# The random-walk estimator of capacitance and its sampling error

The charge on a wire is a surface integral of the normal derivative of the potential. In a uniform dielectric this derivative is a weighted average of the potential over a sphere, and the potential can be written as the probability that a random walk ends on a given conductor. Together these facts express each capacitance as the mean of a random variable, whose second moment bounds the sampling error.

## Premises and conventions

We use SI units and four premises.

1. Wires labelled $1,\dots,M$ lie inside a closed conducting enclosure, labelled $0$. Each conductor is an equipotential, and any two are a positive distance apart.
2. The bounded, connected region $D$ between the conductors is filled with a linear, isotropic dielectric of uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and holds no free charge. The electrostatic potential therefore obeys Laplace's equation in $D$.
3. The conductor surfaces are smooth or polyhedral, so that the Dirichlet problem has a unique solution continuous up to the boundary.
4. All random draws are independent and have the distributions stated for them.

Let $\phi_j$ be the harmonic function in $D$ that equals 1 on conductor $j$ and 0 on all the others. The maximum principle gives the first relation below. The second holds because the sum is harmonic and equals 1 on the whole boundary:

$$
0\le\phi_j\le1,\qquad \sum_{j=0}^{M}\phi_j=1. \tag{1}
$$

By superposition, conductor voltages $V_j$ produce the potential $\sum_jV_j\phi_j$. The charge on wire $i$ is then linear in the voltages, $Q_i=\sum_jC_{ij}V_j$, which defines the Maxwell capacitance coefficients $C_{ij}$.

Surround wire $i$ by a closed, piecewise smooth *Gaussian surface* $G$ of area $A$. It encloses no other conductor and keeps a positive distance from all of them. With $\mathbf n$ its outward unit normal, Gauss's law gives

$$
C_{ij}=-\varepsilon\oint_G\mathbf n\cdot\nabla\phi_j\,dA
=-\varepsilon A\,\langle\mathbf n\cdot\nabla\phi_j\rangle_G, \tag{2}
$$

where $\langle\cdot\rangle_G$ is the average over $G$ with uniform weight per unit area.

For $j\ne i$, the function $\phi_j$ vanishes on wire $i$ and is non-negative outside it. Its derivative along the normal pointing into the dielectric is therefore non-negative, and the induced charge density $-\varepsilon\,\mathbf n\cdot\nabla\phi_j$ is nowhere positive on that wire. Hence $C_{ij}\le0$, and we call $-C_{ij}$ the coupling capacitance.

## The potential and its gradient as averages over a sphere

Let $\rho(\mathbf r)$ be the distance from a point $\mathbf r$ of $D$ to the nearest conductor. Choose a radius $R$ with $0<R\le\rho(\mathbf r)$, so that the open ball of radius $R$ about $\mathbf r$ lies in $D$. Points on its surface are $\mathbf r+R\mathbf s$, with $\mathbf s$ a unit vector. Write $\langle\cdot\rangle_s$ for the average over all directions of $\mathbf s$, and put $\mu=\cos\theta=\mathbf n\cdot\mathbf s$. The element of solid angle is $d\mu$ times the element of azimuth, so $\mu$ is uniformly distributed on $[-1,1]$, and

$$
\langle\mu\rangle_s=0,\qquad \langle|\mu|\rangle_s=\tfrac12,\qquad \langle\mu^2\rangle_s=\tfrac13. \tag{3}
$$

Poisson's integral formula applies to any function $\phi$ that is harmonic in the open ball and continuous on its closure. At a point displaced from the centre by $\xi\mathbf n$, with $|\xi|<R$, it reads

$$
\phi(\mathbf r+\xi\mathbf n)=\big\langle K(\xi,\mu)\,\phi(\mathbf r+R\mathbf s)\big\rangle_s,\qquad
K=\frac{R\,(R^2-\xi^2)}{(R^2-2\xi R\mu+\xi^2)^{3/2}}. \tag{4}
$$

At $\xi=0$ the kernel equals 1, which gives the mean-value property

$$
\phi(\mathbf r)=\langle\phi(\mathbf r+R\mathbf s)\rangle_s. \tag{5}
$$

The kernel is smooth for $|\xi|<R$, so Eq. (4) may be differentiated under the average. To first order in $\xi$ the numerator is $R^3$ and the denominator is $R^3(1-3\xi\mu/R)$. Thus $\partial K/\partial\xi=3\mu/R$ at $\xi=0$, and

$$
\mathbf n\cdot\nabla\phi(\mathbf r)=\frac3R\,\big\langle\mu\,\phi(\mathbf r+R\mathbf s)\big\rangle_s. \tag{6}
$$

The expansion was made in $\xi$ and not in $R$, so Eq. (6) holds for every admissible radius, including that of a sphere touching a conductor.

## The potential as a probability

Starting from a point $\mathbf X_1$, define the *walk on spheres*

$$
\mathbf X_{k+1}=\mathbf X_k+\rho(\mathbf X_k)\,\mathbf s_k,\qquad k=1,2,\dots, \tag{7}
$$

where each $\mathbf s_k$ is a new, uniformly distributed direction. Each step goes to a random point on the largest sphere about the present position that has no conductor inside it. We write $\mathrm E$ for the expectation over the random draws.

The walk converges to a point on a conductor. To see this, note that $\mathbf s_k$ has mean zero, so the expected value of $\mathbf X_{k+1}$, given all earlier positions, is $\mathbf X_k$. Each Cartesian coordinate is therefore a martingale, and it is bounded because $D$ is bounded. By the martingale convergence theorem, $\mathbf X_k$ tends to a limit $\mathbf X_\infty$ with probability one. The step lengths of a convergent sequence tend to zero, and here they equal $\rho(\mathbf X_k)$. Since $\rho$ is continuous, $\rho(\mathbf X_\infty)=0$.

We say that the walk *ends on* the conductor that contains $\mathbf X_\infty$. Let the indicator $\chi_j$ be 1 if this is conductor $j$ and 0 otherwise. Then

$$
\chi_j^2=\chi_j,\qquad \sum_{j=0}^M\chi_j=1. \tag{8}
$$

Now apply Eq. (5) with radius $\rho(\mathbf X_k)$. It shows that the expected value of $\phi_j(\mathbf X_{k+1})$, given the earlier positions, is $\phi_j(\mathbf X_k)$, so this sequence is a martingale too. By induction, $\mathrm E[\phi_j(\mathbf X_k)\mid\mathbf X_1]=\phi_j(\mathbf X_1)$ for every $k$. Continuity up to the boundary gives $\phi_j(\mathbf X_k)\to\phi_j(\mathbf X_\infty)=\chi_j$. The bounds in Eq. (1) allow the limit to be taken inside the expectation, by dominated convergence, and so

$$
\mathrm E[\chi_j\mid\mathbf X_1]=\phi_j(\mathbf X_1). \tag{9}
$$

The value of $\phi_j$ at a point is the probability that a walk started there ends on conductor $j$.

## The estimator

Assign to each point of $G$ a first radius $R(\mathbf r)\le\rho(\mathbf r)$, bounded below by a positive constant. One sample is generated as follows.

1. Draw a point $\mathbf r$ uniformly on $G$.
2. Draw a uniform direction $\mathbf s$ and move to $\mathbf X_1=\mathbf r+R(\mathbf r)\,\mathbf s$.
3. Continue by Eq. (7) and record the conductor on which the walk ends.

The first two draws fix a *weight* $W$, and the end of the walk fixes the *score* $Z_j$ for each conductor:

$$
W=-\varepsilon A\,\frac{3}{R(\mathbf r)}\cos\theta,\qquad Z_j=W\chi_j. \tag{10}
$$

We average in the reverse order of the draws. With $\mathbf r$ and $\mathbf s$ held fixed, $W$ is a constant, and Eq. (9) gives

$$
\mathrm E[Z_j\mid\mathbf r,\mathbf s]=-\varepsilon A\,\frac{3\mu}{R}\,\phi_j(\mathbf r+R\mathbf s).
$$

Averaging over $\mathbf s$ with Eq. (6) turns this into $-\varepsilon A\,\mathbf n\cdot\nabla\phi_j(\mathbf r)$. Averaging over $\mathbf r$ then gives the right side of Eq. (2). Therefore

$$
\boxed{\,C_{ij}=\mathrm E\!\left[-\varepsilon A\,\frac{3}{R}\cos\theta\;\chi_j\right].} \tag{11}
$$

From $N$ independent walks with scores $Z_j^{(1)},\dots,Z_j^{(N)}$ we form

$$
\hat C_{ij}=\frac1N\sum_{\nu=1}^NZ_j^{(\nu)}. \tag{12}
$$

By Eq. (11) this estimator is unbiased for every $N$. The divisor counts all the walks, including those that end elsewhere and score zero. The weight does not depend on $j$, so one set of walks estimates all the coefficients $C_{i0},\dots,C_{iM}$. Equation (3) gives $\mathrm E[W]=0$, and with Eq. (8) this yields the sum rule $\sum_jC_{ij}=0$.

## The sampling error

Let $\sigma_j^2=\mathrm E[Z_j^2]-C_{ij}^2$ be the variance of one score. Covariances between independent walks vanish, so the variance of the sum in Eq. (12) is $N\sigma_j^2$. The standard error, defined as the standard deviation of $\hat C_{ij}$, is thus $\sigma_j/\sqrt N$.

The second moment of the weight follows from the geometry alone. At every point of $G$ the cosine $\mu$ has the same distribution, so the averages over position and direction factorise:

$$
B^2\equiv\mathrm E[W^2]=9\varepsilon^2A^2\,\langle\mu^2\rangle_s\,\langle R^{-2}\rangle_G
=3\varepsilon^2A^2\langle R^{-2}\rangle_G. \tag{13}
$$

By Eq. (8), $Z_j^2=W^2\chi_j$. Define

$$
p_j=\frac{\mathrm E[W^2\chi_j]}{\mathrm E[W^2]}, \tag{14}
$$

the probability of ending on conductor $j$ when walks are weighted by $W^2$. These numbers are non-negative and sum to 1. In terms of them,

$$
\sigma_j^2=p_jB^2-C_{ij}^2\le B^2. \tag{15}
$$

Taking the square root and dividing by $\sqrt N$ gives the error bound

$$
\boxed{\,\mathrm{SE}(\hat C_{ij})\le\frac{B}{\sqrt N}=\varepsilon A\sqrt{\frac{3\,\langle R^{-2}\rangle_G}{N}}\,.} \tag{16}
$$

The right side can be evaluated before any walk is made. For a given surface it is smallest when each first sphere is as large as allowed, $R=\rho$. Chebyshev's inequality turns it into a statement of confidence valid at any $N$: the probability that $|\hat C_{ij}-C_{ij}|$ exceeds $\gamma B/\sqrt N$ is at most $1/\gamma^2$, for any $\gamma>0$.

Summing Eq. (15) over $j$ gives $\sum_j\sigma_j^2=B^2-\sum_jC_{ij}^2$. The same bound therefore covers the root of the sum of the squared standard errors of all the coefficients of wire $i$.

### Centring the indicator

Since $\mathrm E[W]=0$, the score $W(\chi_j-\lambda)$ has mean $C_{ij}$ for any constant $\lambda$. Using $(\chi_j-\lambda)^2=(1-2\lambda)\chi_j+\lambda^2$ and Eq. (14), we find its variance to be

$$
\sigma_j^2(\lambda)=B^2\big[p_j(1-p_j)+(\lambda-p_j)^2\big]-C_{ij}^2. \tag{17}
$$

The minimum lies at $\lambda=p_j$. The choice $\lambda=\tfrac12$ needs no knowledge of $p_j$, which drops out:

$$
\sigma_j^2(\tfrac12)=\tfrac14B^2-C_{ij}^2. \tag{18}
$$

This *centred score* has a standard error of at most $B/(2\sqrt N)$, half the bound in Eq. (16). Comparison with Eq. (15) shows that its actual variance is below that of the plain score when $p_j>\tfrac14$ and above it when $p_j<\tfrac14$.

### Stopping after finitely many steps

To make each walk finite, choose a length $\delta$ smaller than half the least distance between conductors. Stop at the first index $\tau\ge1$ for which $\rho(\mathbf X_\tau)<\delta$, and assign the walk to the nearest conductor, with indicator $\chi_j^\delta$. Because $\rho(\mathbf X_k)\to0$, the index $\tau$ is finite with probability one.

Let $\eta(\delta)$ be the supremum, over points within $\delta$ of a conductor, of the absolute difference between $\phi_j$ and its value on that conductor. Uniform continuity of $\phi_j$ on the closure of $D$ implies $\eta\to0$ as $\delta\to0$. By this definition $|\chi_j^\delta-\phi_j(\mathbf X_\tau)|\le\eta$.

The optional stopping theorem for bounded martingales gives $\mathrm E[\phi_j(\mathbf X_\tau)\mid\mathbf X_1]=\phi_j(\mathbf X_1)$. The conditional mean of $\chi_j^\delta$ therefore differs from $\phi_j(\mathbf X_1)$ by at most $\eta$. Multiplying by $W$, averaging, and using Eq. (3), we bound the bias:

$$
\big|\mathrm E[W\chi_j^\delta]-C_{ij}\big|\le\eta\,\mathrm E|W|=\tfrac32\,\varepsilon A\,\langle R^{-1}\rangle_G\,\eta(\delta). \tag{19}
$$

This bound is independent of $N$ and vanishes with $\delta$. The stopped indicators also satisfy Eq. (8), so Eq. (16) still bounds the scatter of the estimate about its own mean.

## A solvable case: concentric spheres

Let conductor 1 be a sphere of radius $a$ inside a concentric enclosure of radius $b$. At distance $r$ from the centre,

$$
\phi_0=\kappa\left(\frac1a-\frac1r\right),\qquad \kappa=\frac{ab}{b-a}.
$$

Take for $G$ a concentric sphere of radius $g$, with a constant first radius $R\le\min(g-a,\,b-g)$. The first step lands at $r^2=g^2+R^2+2gR\mu$. Since $R<g$, the generating function of the Legendre polynomials gives

$$
\frac1r=\sum_{\ell=0}^\infty\frac{(-R)^\ell}{g^{\ell+1}}P_\ell(\mu).
$$

The polynomials are orthogonal, with $\langle P_\ell^2\rangle_s=1/(2\ell+1)$. Writing $\mu=P_1$ and $\mu^2=\tfrac13+\tfrac23P_2$, we obtain

$$
\Big\langle\frac{\mu}{r}\Big\rangle_s=-\frac{R}{3g^2},\qquad
\Big\langle\frac{\mu^2}{r}\Big\rangle_s=\frac1{3g}+\frac{2R^2}{15g^3}.
$$

With $A=4\pi g^2$, Eqs. (11) and (14) become

$$
C_{10}=-4\pi\varepsilon\kappa,\qquad
p_0=3\langle\mu^2\phi_0\rangle_s=\kappa\left(\frac1a-\frac1g-\frac{2R^2}{5g^3}\right). \tag{20}
$$

The mean is independent of $g$ and $R$, and it agrees with Eq. (2) evaluated directly from $d\phi_0/dr=\kappa/r^2$. The variance depends on both.

For a midway surface, $g=(a+b)/2$ and $R=(b-a)/2$, we have $B^2/C_{10}^2=12g^4/(ab)^2$. In the thin-gap limit $b\to a$ this ratio tends to 12 and $p_0$ tends to $\tfrac12$. The variance then tends to $5C_{10}^2$ for the plain score and to $2C_{10}^2$ for the centred one.

Alternatively, keep $a$ and $b$ fixed and let $G$ shrink onto the inner sphere, with $R=g-a\to0$. Then $p_1=1-p_0\to1$, while $B$ grows without limit and $C_{11}=-C_{10}$ stays fixed. Hence $\sigma_1/B\to1$, which shows that the constant in Eq. (16) cannot be lowered for the plain score in general.

The limit $\sigma_1/B\to1$ appears at the left edge of the plot, which shows $\sigma_j/B$ from Eqs. (15), (18) and (20) against $g/a$, for $b/a$ = 2 and the largest first radius $R=\min(g-a,\,b-g)$. The plain score of either conductor approaches the bound $B$, which itself varies with $g$, as $G$ approaches that conductor. The centred score has the same standard deviation for both conductors and never exceeds $B/2$, but the plain score falls below it where $G$ lies far enough from conductor $j$ that $p_j<\tfrac14$.

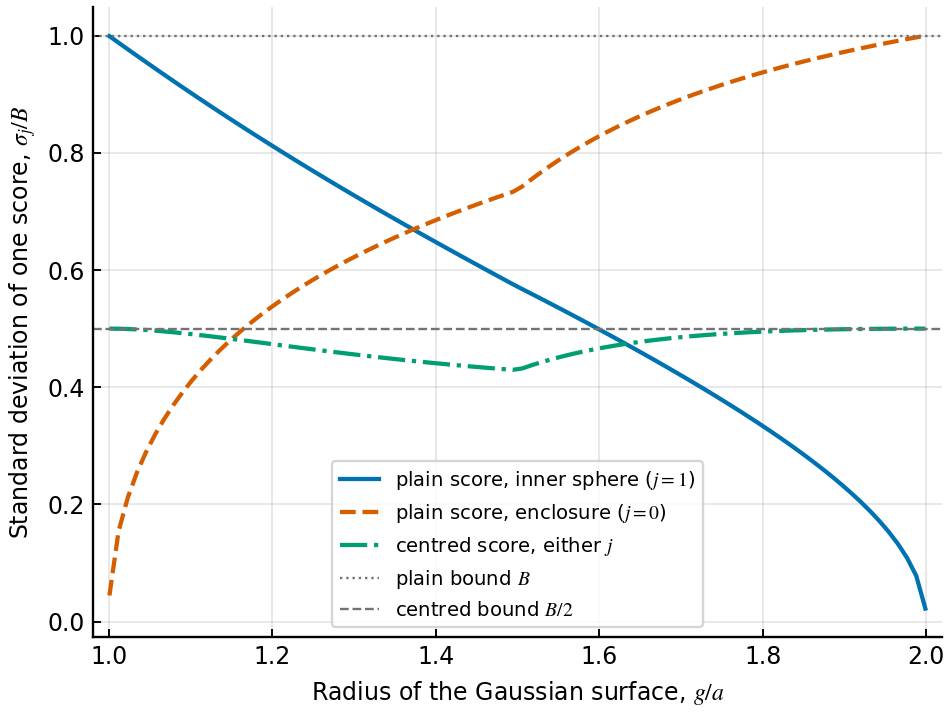

## Illustration: two crossing lines

We model two aluminium lines in silicon dioxide as ideal rectangular conductors in a uniform dielectric with an assumed relative permittivity of 4. The results are those of this model. Each line has length $L$ = 2400 nm, width $w$ = 800 nm and thickness $t$ = 400 nm. Line 2 crosses above line 1 at right angles, centre over centre, with a gap $h$ = 200 nm between the facing surfaces. The enclosure is at least a distance $h$ from both lines.

**The Gaussian surface.** Let $G$ consist of the points at distance $d\le h/2$ from line 1. By the triangle inequality, each of them is at least $h-d\ge d$ from every other conductor, so the largest first radius is $R=d$ over the whole surface.

The surface is made of six flat faces, twelve quarter cylinders along the edges and eight sphere octants at the corners. A uniform start is drawn by choosing a piece with probability proportional to its area and then a uniform point on it. The edges have total length $4(L+w+t)$, so

$$
A=S+2\pi d\,(L+w+t)+4\pi d^2,\qquad S=2(Lw+Lt+wt), \tag{21}
$$

and Eq. (13) gives $B=\sqrt3\,\varepsilon A/d$.

The derivative of $A/d$ with respect to $d$ is $4\pi-S/d^2$. It is negative for $d<\sqrt{S/4\pi}$ = 714 nm, a range that contains all $d\le h/2$. Within this family the bound is therefore smallest for $d=h/2$ = 100 nm, the surface that passes midway between the lines at the crossing. For it, $A$ = 8.79 µm² and $B$ = 5.39 fF.

**A lower bound on the coupling.** To bound the relative error we need a lower bound on $-C_{12}$. Consider the box $0<x,y<w$, $0<z<h$ between the lines, with its floor on line 1 and its ceiling on line 2. Let $u$ be the bounded harmonic function in the box that equals 1 on the ceiling and 0 on the other five faces.

On $0<x<w$ the constant 1 has the sine coefficients $4/(\pi m)$ for odd $m$, and zero for even $m$. Separation of variables then gives

$$
u=\sum_{m,n\ \mathrm{odd}}\frac{16}{\pi^2mn}\,\sin\frac{m\pi x}{w}\,\sin\frac{n\pi y}{w}\,\frac{\sinh q_{mn}z}{\sinh q_{mn}h},\qquad
q_{mn}=\frac\pi w\sqrt{m^2+n^2}.
$$

The functions $\phi_2$ and $u$ agree on the floor and the ceiling, and $\phi_2\ge0=u$ on the sides. By the maximum principle $\phi_2\ge u$ in the box. Both vanish on the floor, so $\partial_z\phi_2\ge\partial_zu$ there.

The charge induced on the rest of line 1 has the same sign as that on the floor, so omitting it cannot increase the magnitude of the total. We integrate $\varepsilon\,\partial_zu$ over the floor, where the two sines contribute $2w/(\pi m)$ and $2w/(\pi n)$, and find

$$
-C_{12}\ge C_{\mathrm{low}}=\frac{64\,\varepsilon w^2}{\pi^4}\sum_{m,n\ \mathrm{odd}}\frac{q_{mn}}{m^2n^2\sinh q_{mn}h}. \tag{22}
$$

All terms are positive, so every partial sum is itself a lower bound. Summing over odd $m$ and $n$ up to 23 gives $C_{\mathrm{low}}$ = 0.0693 fF, which is 0.612 times the parallel-plate value $\varepsilon w^2/h$ = 0.113 fF of the overlap square.

**The number of walks.** By Eqs. (16) and (22), the standard error of the plain estimate, relative to $|C_{12}|$, is at most $B/(C_{\mathrm{low}}\sqrt N)$. A relative standard error no larger than $f$ is therefore assured by

$$
N\ge\left(\frac{B}{f\,C_{\mathrm{low}}}\right)^2. \tag{23}
$$

For the centred score, $B$ is replaced by $B/2$. With $N$ = 1 × 10⁶ walks in the first two rows of the table and $f$ = 1 % in the third, the results are as follows.

| Quantity | Plain score | Centred score |
|---|---|---|
| Bound on the standard error of $\hat C_{12}$ (fF) | 0.00539 | 0.00270 |
| Bound on the relative standard error (%) | 7.77 | 3.89 |
| Number of walks sufficient for $f$ | 6.04 × 10⁷ | 1.51 × 10⁷ |

Stopping the walks at a distance $\delta$ adds a bias that, by Eq. (19), is at most $\eta(\delta)$ times 4.67 fF. Both $B$ and $C_{\mathrm{low}}$ are proportional to $\varepsilon$ and to a common scale factor of all lengths. The last two rows of the table are therefore independent of the assumed permittivity and hold for every crossing of the same proportions.